\section{Ceiling on contact-injected carriers in a thin undoped film}

An undoped film of thickness $d$ and permittivity $\varepsilon$ lies between two identical electron-injecting contacts. In equilibrium, with Boltzmann statistics, its electron density is
\begin{equation}
n(x)=\frac{n_{\rm mid}}{\cos^2\!\left(x/\sqrt2\,L_{\rm mid}\right)},\qquad
L_{\rm mid}=\sqrt{\frac{\varepsilon kT}{q^2 n_{\rm mid}}},
\label{eq:profile}
\end{equation}
where $x$ is measured from the midplane. For every finite contact density the midplane density obeys
\begin{equation}
n_{\rm mid}<n_*\equiv\frac{2\pi^2\varepsilon kT}{q^2d^2}.
\label{eq:ceiling}
\end{equation}
The ceiling $n_*$ contains neither the barrier height nor the density of states. This page derives both statements, shows how the barrier sets the actual value below the ceiling, and shows what the Boltzmann premise contributes.

\subsection{Premises and conventions}

\begin{enumerate}
\item The film occupies $-d/2\le x\le d/2$, is uniform in the two lateral directions, and has a uniform permittivity $\varepsilon=\varepsilon_r\varepsilon_0$.
\item Mobile electrons are the sole charge in the film. There are no ionised dopants, trapped charges or holes.
\item No bias is applied and no current flows, so the Fermi level $E_F$ is constant throughout the structure.
\item The electrons obey Boltzmann statistics with an effective density of states $N_c$:
\begin{equation}
n=N_c\exp\!\left(-\frac{E_c-E_F}{kT}\right).
\label{eq:boltz}
\end{equation}
\item Both contacts hold the band edge at the same energy $\phi_B$ above the Fermi level. The potential is the mean-field one, without an image force. The density at each contact plane is therefore
\begin{equation}
n_c=N_c\exp\!\left(-\frac{\phi_B}{kT}\right).
\label{eq:nc}
\end{equation}
\end{enumerate}
The elementary charge $q$ is positive and an electron carries $-q$. The electrostatic potential $\psi$ is set to zero at the midplane. The barrier $\phi_B$ is an energy.

\subsection{The equation for the potential}

The band edge follows the potential energy of an electron, $E_c(x)=E_c(0)-q\psi(x)$. With constant $E_F$, Eq.~\eqref{eq:boltz} gives
\begin{equation}
n(x)=n_{\rm mid}\,e^{u(x)},\qquad u\equiv\frac{q\psi}{kT},\qquad u(0)=0 .
\label{eq:nu}
\end{equation}
The charge density is $-qn$, so Poisson's equation $\psi''=-\rho/\varepsilon$ becomes $\psi''=qn/\varepsilon$. Multiplication by $q/kT$ yields
\begin{equation}
u''=\frac{q^2n_{\rm mid}}{\varepsilon kT}\,e^u=\frac{e^u}{L_{\rm mid}^2}.
\label{eq:pb}
\end{equation}
This step fixes the Debye length $L_{\rm mid}$ as the one evaluated at the midplane density.

\subsection{Why the profile is symmetric}

A second condition at the midplane is needed, and it comes from symmetry. Here it is derived from the uniqueness of the solution to the boundary-value problem.

Put $v=\ln(n/n_c)$. Since $v$ differs from $u$ by a constant, it satisfies
\begin{equation}
v''=\frac{e^v}{L_c^2},\qquad v(\pm d/2)=0,\qquad
L_c=\sqrt{\frac{\varepsilon kT}{q^2n_c}} .
\end{equation}
Suppose $v_1$ and $v_2$ are two solutions, and let $g=v_1-v_2$, which vanishes at both contacts. Multiply the difference of their equations by $g$ and integrate over the film. Integration by parts on the left gives
\begin{equation}
-\int_{-d/2}^{d/2}(g')^2\,dx=\frac1{L_c^2}\int_{-d/2}^{d/2}\left(e^{v_1}-e^{v_2}\right)(v_1-v_2)\,dx .
\end{equation}
The left side is never positive. The right side is never negative, because the exponential is an increasing function. Both sides are therefore zero, so $g'=0$. Since $g$ vanishes at the contacts, $g=0$ everywhere.

The mirror image $v(-x)$ of a solution satisfies the same equation and the same boundary values. By uniqueness it equals $v(x)$. Thus $v$ is even, and
\begin{equation}
u'(0)=0 .
\label{eq:sym}
\end{equation}
The electric field vanishes at the midplane.

\subsection{Solving for the density}

Multiply Eq.~\eqref{eq:pb} by $2u'$. The left side becomes $\frac{d}{dx}(u')^2$ and the right side $\frac{d}{dx}(2e^u/L_{\rm mid}^2)$. Integration from the midplane, where $u=u'=0$, gives
\begin{equation}
(u')^2=\frac{2}{L_{\rm mid}^2}\left(e^u-1\right).
\label{eq:first}
\end{equation}
Equation~\eqref{eq:pb} has a positive right side, so $u'$ increases with $x$. Starting from zero, it is positive for $x>0$. The positive root applies there, and separation of variables gives
\begin{equation}
x=\frac{L_{\rm mid}}{\sqrt2}\int_0^{u}\frac{ds}{\sqrt{e^s-1}} .
\label{eq:quad}
\end{equation}
Substitute $w=\sqrt{e^s-1}$. Then $e^s=1+w^2$ and $ds=2w\,dw/(1+w^2)$, which leaves
\begin{equation}
x=\sqrt2\,L_{\rm mid}\int_0^{\sqrt{e^u-1}}\frac{dw}{1+w^2}
=\sqrt2\,L_{\rm mid}\arctan\sqrt{e^u-1}.
\label{eq:arctan}
\end{equation}
Inversion gives $e^u=1+\tan^2(x/\sqrt2L_{\rm mid})$, hence
\begin{equation}
e^{u}=\frac1{\cos^2(\kappa x)},\qquad \kappa\equiv\frac{1}{\sqrt2\,L_{\rm mid}} .
\end{equation}
Together with Eq.~\eqref{eq:nu} this is the profile~\eqref{eq:profile}; evenness extends it to $x<0$.

Direct substitution confirms it. From $u=-2\ln\cos(\kappa x)$ one finds
\begin{equation}
u'=2\kappa\tan(\kappa x),\qquad
u''=\frac{2\kappa^2}{\cos^2(\kappa x)}=\frac{e^u}{L_{\rm mid}^2},
\end{equation}
where the last equality uses $2\kappa^2=1/L_{\rm mid}^2$.

\subsection{The ceiling}

The density must be finite throughout the film, including the contact planes. The cosine starts at 1 at the midplane and first reaches zero when its argument is $\pi/2$. The argument at the contact must stay below that value:
\begin{equation}
\theta\equiv\frac{\kappa d}{2}=\frac{d}{2\sqrt2\,L_{\rm mid}}<\frac{\pi}{2}.
\label{eq:theta}
\end{equation}
Equivalently, $L_{\rm mid}>d/(\sqrt2\,\pi)$. The midplane Debye length cannot shrink below this fraction of the film thickness.

To express the condition as a density, solve the definition of $L_{\rm mid}$ for $n_{\rm mid}$ and insert $1/L_{\rm mid}^2=2\kappa^2=8\theta^2/d^2$:
\begin{equation}
n_{\rm mid}=\frac{\varepsilon kT}{q^2L_{\rm mid}^2}
=\frac{8\varepsilon kT}{q^2d^2}\,\theta^2
=n_*\left(\frac{2\theta}{\pi}\right)^2 .
\label{eq:nmid}
\end{equation}
Since $\theta<\pi/2$, this proves Eq.~\eqref{eq:ceiling}.

The origin of the ceiling can be read from Eq.~\eqref{eq:quad}. The integral stays finite as its upper limit goes to infinity, where it equals $\pi$. A given midplane density thus makes the potential diverge at the finite distance $\pi L_{\rm mid}/\sqrt2$. A film whose half-thickness reaches that distance cannot hold that midplane density.

\subsection{Where the barrier enters}

The contact density selects the angle $\theta$. At $x=d/2$ the profile gives $n_c=n_{\rm mid}/\cos^2\theta$. Insert Eq.~\eqref{eq:nmid} and take the positive square root:
\begin{equation}
\frac{\theta}{\cos\theta}=b,\qquad
b\equiv\frac{d}{2\sqrt2\,L_c}=\frac{\pi}{2}\sqrt{\frac{n_c}{n_*}} .
\label{eq:root}
\end{equation}
The left side has the derivative
\begin{equation}
\frac{d}{d\theta}\,\frac{\theta}{\cos\theta}=\frac{\cos\theta+\theta\sin\theta}{\cos^2\theta}>0
\qquad(0<\theta<\pi/2),
\end{equation}
and runs from zero to infinity on this interval. Each contact density therefore gives exactly one $\theta$, and a larger $n_c$ gives a larger $\theta$. Two limits follow.

\emph{Low contact density.} As $b\to0$, $\theta\to0$ and $n_{\rm mid}/n_c=\cos^2\theta\to1$. The film becomes uniformly filled to the contact density.

\emph{High contact density.} As $b\to\infty$, $\theta\to\pi/2$ and $n_{\rm mid}\to n_*$. The bound is thus the least possible one within the model: any density below $n_*$ is reached by some finite $n_c$. To find the rate of approach, write $\theta=\pi/2-\delta$. Then $b=\theta/\cos\theta\to\pi/(2\delta)$, while $1-(2\theta/\pi)^2\to4\delta/\pi$ to leading order in $\delta$. Eliminating $\delta$,
\begin{equation}
1-\frac{n_{\rm mid}}{n_*}\simeq\frac2b=\frac4\pi\sqrt{\frac{n_*}{n_c}}\qquad(b\to\infty).
\label{eq:approach}
\end{equation}
The remaining gap closes as the inverse square root of the contact density.

How does the midplane density pass from following the contact density to saturating at the ceiling? The plot shows $n_{\rm mid}$ from Eqs.~\eqref{eq:nmid} and~\eqref{eq:root} against $n_c$, both in units of $n_*$, so that one curve holds for every thickness, permittivity and temperature. It starts close to the line $n_{\rm mid}=n_c$, has fallen to 0.35 of the contact density at $n_c=n_*$, and then flattens towards the ceiling from below.

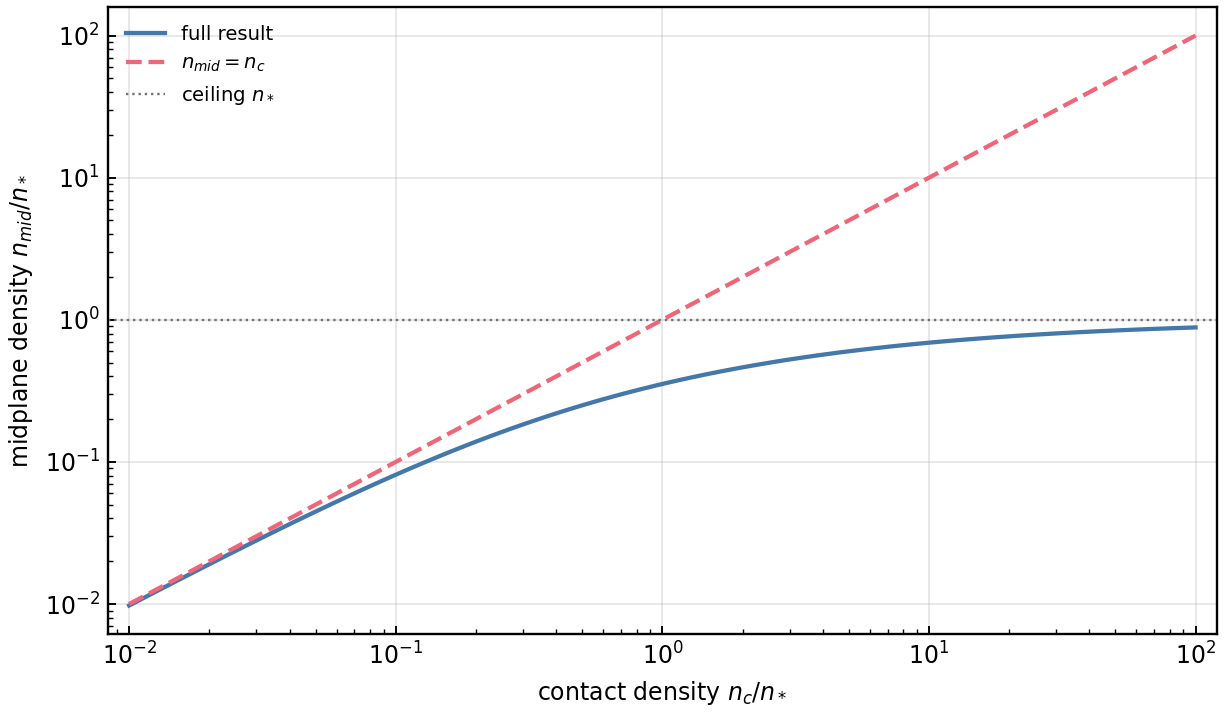

\subsection{Where the additional electrons go}

The number of electrons per unit contact area is
\begin{equation}
N_s=\int_{-d/2}^{d/2}n\,dx=\frac{2n_{\rm mid}}{\kappa}\tan\theta
=n_{\rm mid}\,d\,\frac{\tan\theta}{\theta}.
\label{eq:sheet}
\end{equation}
This diverges as $\theta\to\pi/2$, although $n_{\rm mid}$ stays bounded. The field at the contact gives an independent check. Its magnitude is
\begin{equation}
\mathcal E_c=\frac{kT}{q}\,|u'(d/2)|=\frac{2kT}{q}\,\kappa\tan\theta ,
\end{equation}
and the two contact fields have opposite directions. Gauss's law then requires $2\varepsilon\mathcal E_c=qN_s$. Since $n_{\rm mid}=2\varepsilon kT\kappa^2/q^2$, Eq.~\eqref{eq:sheet} satisfies this relation.

As $\theta\to\pi/2$, the additional electrons collect near the contacts, because every interior plane has a ceiling of its own. In the form
\begin{equation}
n(x)=\frac{2\varepsilon kT}{q^2}\,\frac{\kappa^2}{\cos^2(\kappa x)},
\end{equation}
the density at fixed $x$ increases with $\kappa$. Since $\kappa<\pi/d$, it follows that
\begin{equation}
n(x)<\frac{n_*}{\cos^2(\pi x/d)},\qquad |x|<d/2 .
\end{equation}
This local ceiling is finite at every interior plane and diverges at the contact planes.

\subsection{What the Boltzmann premise contributes}

The limit $n_c\to\infty$ is a limit of the Boltzmann model. Lowering a physical barrier far enough makes the contact region degenerate, and premise 4 then no longer holds. For a parabolic band, Fermi--Dirac statistics replace Eq.~\eqref{eq:boltz} by
\begin{equation}
n=N_cF(\eta),\quad
F(\eta)=\frac{2}{\sqrt\pi}\int_0^\infty\!\sqrt{s}\,f\,ds,\quad
f=\frac1{1+e^{s-\eta}},\quad \eta=\frac{E_F-E_c}{kT}.
\end{equation}
Because $\partial f/\partial\eta=f(1-f)<f$, one has $F'<F$. Hence $F(\eta)e^{-\eta}$ decreases with $\eta$, and for $u>0$
\begin{equation}
F(\eta_{\rm mid}+u)<F(\eta_{\rm mid})\,e^u .
\end{equation}
At equal $n_{\rm mid}$, the density now rises more slowly with potential. The first integral changes accordingly:
\begin{equation}
(u')^2=\frac2{L_{\rm mid}^2}\int_0^u\frac{F(\eta_{\rm mid}+s)}{F(\eta_{\rm mid})}\,ds
<\frac2{L_{\rm mid}^2}\left(e^u-1\right),
\end{equation}
with $L_{\rm mid}$ still defined by Eq.~\eqref{eq:profile}. A smaller slope means that a longer distance is needed to reach any given $u$.

Take $n_{\rm mid}=n_*$. The Boltzmann potential diverges exactly at $x=d/2$, whereas the Fermi--Dirac potential is still finite there. By continuity it also remains finite there for a slightly larger midplane density. A sufficiently degenerate contact can therefore exceed $n_*$. Equation~\eqref{eq:ceiling} applies to barriers of any height for which Boltzmann statistics hold up to the contact planes.

\subsection{Numerical illustration: a model oxide film}

Consider a model film with the geometry of a 100 nm amorphous In--Ga--Zn oxide layer between Ti electrodes, at 300 K. The relative permittivity 10, the effective density of states 5 × 10¹⁸ cm$^{-3}$ and the three barriers in the table are assumed parameters. The results belong to this model and are not measured properties of the oxide or of its Ti contacts.

Equation~\eqref{eq:ceiling} gives the ceiling
\[
n_*=\text{2.82 \times 10^{16} cm}^{-3}.
\]
For each barrier, Eq.~\eqref{eq:nc} gives $n_c$, Eq.~\eqref{eq:root} gives $\theta$, and Eq.~\eqref{eq:nmid} gives $n_{\rm mid}$.

\begin{center}
\begin{tabular}{ccccc}
\hline
$\phi_B$ (eV) & $n_c$ (cm$^{-3}$) & $\theta$ (rad) & $n_{\rm mid}$ (cm$^{-3}$) & $n_{\rm mid}/n_*$\\
\hline
0.20 & 2.18 × 10¹⁵ & 0.402 & 1.85 × 10¹⁵ & 0.0656\\
0.15 & 1.51 × 10¹⁶ & 0.800 & 7.32 × 10¹⁵ & 0.260\\
0.10 & 1.04 × 10¹⁷ & 1.17 & 1.57 × 10¹⁶ & 0.557\\
\hline
\end{tabular}
\end{center}

From the first row to the last, the contact density grows by a factor of 47.9, but the midplane density grows by a factor of 8.50. At the lowest barrier the contact density exceeds $n_*$, while the midplane density remains below it. The midplane Debye length is then 30.2 nm, above its lower bound $d/(\sqrt2\,\pi)=$ 22.5 nm. The film holds 3.19 × 10¹¹ electrons per cm$^2$, and its mean density is 2.03 times the midplane density.

The Boltzmann premise can be checked at the contact with the lowest barrier, where the density is highest. For a parabolic band with the same $N_c$ and $\phi_B$, the Fermi--Dirac density there is lower than the Boltzmann value by 0.73\,\%. At no plane of the three films is $\eta$ larger, so the relative difference at the same $\eta$ is nowhere larger.